## How far can thickness reduce the threading dislocation density when the two Burgers-vector signs are unbalanced?

I am modelling GaAs grown on Si(001) offcut by 6°. Two unequally populated slip systems supply threads with Burgers vectors $+\mathbf b$ and $-\mathbf b$, with all lines oriented toward the growth surface. The offcut enters through the starting populations. My assumed model parameters are:

- Densities at height $h=0$: $\rho_+(0)$ = 1.05 × 10⁹ cm⁻² and $\rho_-(0)$ = 9.5 × 10⁸ cm⁻².
- Opposite threads shift sideways relative to each other by $s\,dh$ during growth $dh$, with $s$ = 1.
- They annihilate on approaching within $r$ = 100 nm.

What total density remains at 10 µm? What thickness gives 1.5 × 10⁸ cm⁻², and can I reach 5.0 × 10⁷ cm⁻²?

## Answer

Take the threads to be randomly mixed at every height, with constant $r$ and $s$. Let pair annihilation be the sole process changing their numbers: no nucleation, fusion or escape at the wafer edge.

**Rate equation**

During growth $dh$, each positive thread sweeps a capture area $2rs\,dh$ relative to the negative threads. Each encounter removes one of each sign, so

$$\frac{d\rho_+}{dh}=\frac{d\rho_-}{dh}=-K\rho_+\rho_-,\qquad K=2rs.$$

Subtraction shows that $D=\rho_+-\rho_-$ is constant: the net Burgers vector per unit area, $D\mathbf b$, is conserved.

**Solution for $D>0$**

Substituting $\rho_+=\rho_-+D$ and $u=1/\rho_-$ gives a linear equation,

$$\frac{du}{dh}=K(1+Du),\qquad 1+Du=R\,e^{KDh},$$

where $R=1+D/\rho_-(0)=\rho_+(0)/\rho_-(0)$. Hence

$$\rho_-(h)=\frac{D}{R\,e^{KDh}-1},$$

and the total density $\rho=D+2\rho_-$ is

$$\rho(h)=D\,\frac{R\,e^{KDh}+1}{R\,e^{KDh}-1}.$$

The total therefore falls toward the floor $D$, and at large $h$ the remainder $\rho-D$ decays exponentially over the length $L=1/(KD)$. Solving for the thickness at a target $\rho_t$, with $D<\rho_t\le\rho_0=\rho(0)$, gives

$$h_t=L\ln\frac{\rho_t+D}{R\,(\rho_t-D)}.$$

For comparison, balanced populations with the same total obey $d\rho/dh=-K\rho^2/2$, so

$$\rho_{\rm bal}=\frac{\rho_0}{1+K\rho_0h/2},\qquad h_{t,\rm bal}=\frac2K\left(\frac1{\rho_t}-\frac1{\rho_0}\right).$$

**Numbers for this model**

- $K=2rs$ = 2.00 × 10⁻⁵ cm
- $\rho_0$ = 2.00 × 10⁹ cm⁻²
- $D$ = 1.00 × 10⁸ cm⁻², or 5.0% of $\rho_0$
- $R$ = 1.105
- $L$ = 1/(2.00 × 10⁻⁵ cm × 1.00 × 10⁸ cm⁻²) = 5 µm

At $h$ = 10 µm, $KDh$ = 2 and $Re^{KDh}$ = 8.167. Thus

$\rho_-$ = 1.00 × 10⁸ cm⁻² / 7.167 = 1.40 × 10⁷ cm⁻²,

and $\rho=D+2\rho_-$ = **1.28 × 10⁸ cm⁻²**. Balanced populations would leave 9.52 × 10⁷ cm⁻², already below this floor.

The first target, 1.5 × 10⁸ cm⁻², lies above $D$ and requires

$h_t$ = 5 µm × ln(4.52) = **7.55 µm**,

against 6.17 µm for balanced populations.

The second target, 5.0 × 10⁷ cm⁻², lies below $D$, so **no thickness reaches it**, although balanced populations would do so at 19.5 µm. Increasing $K$ shortens $L$ but leaves the floor unchanged, because the excess threads have no partners. Reaching this target at finite thickness with the same $\rho_0$ requires a starting imbalance $D/\rho_0$ below $\rho_t/\rho_0$ = 2.5%.

Solving for the thickness $h_t$ amounts to finding where the total density crosses a target line, as the plot shows for unbalanced and balanced populations with the same $\rho_0$ = 2.00 × 10⁹ cm⁻² and $K$ = 2.00 × 10⁻⁵ cm. The two curves nearly coincide at first, but $\rho(h)$ crosses the first target later, at 7.55 µm, and then levels off at the floor $D$ = 1.00 × 10⁸ cm⁻². Only $\rho_{\rm bal}$ falls far enough to meet the second target, at 19.5 µm.

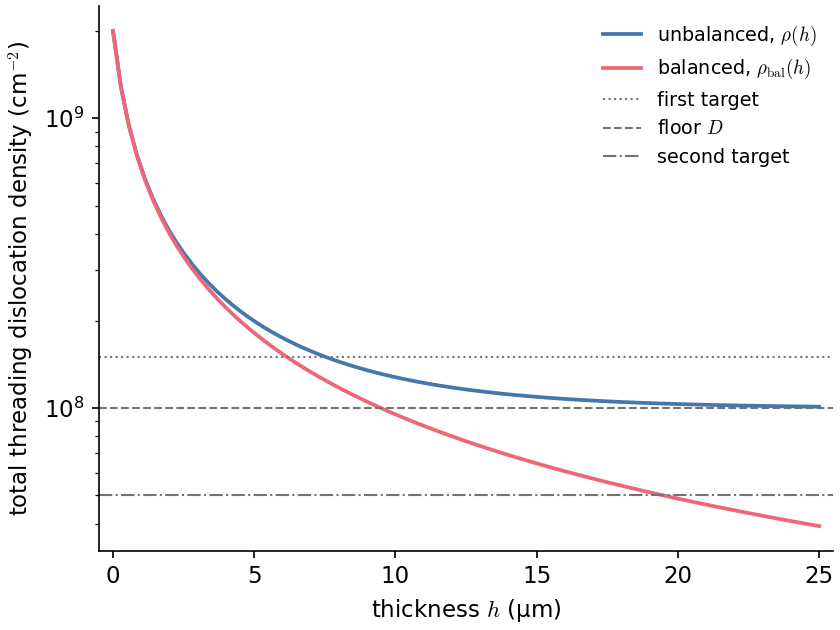

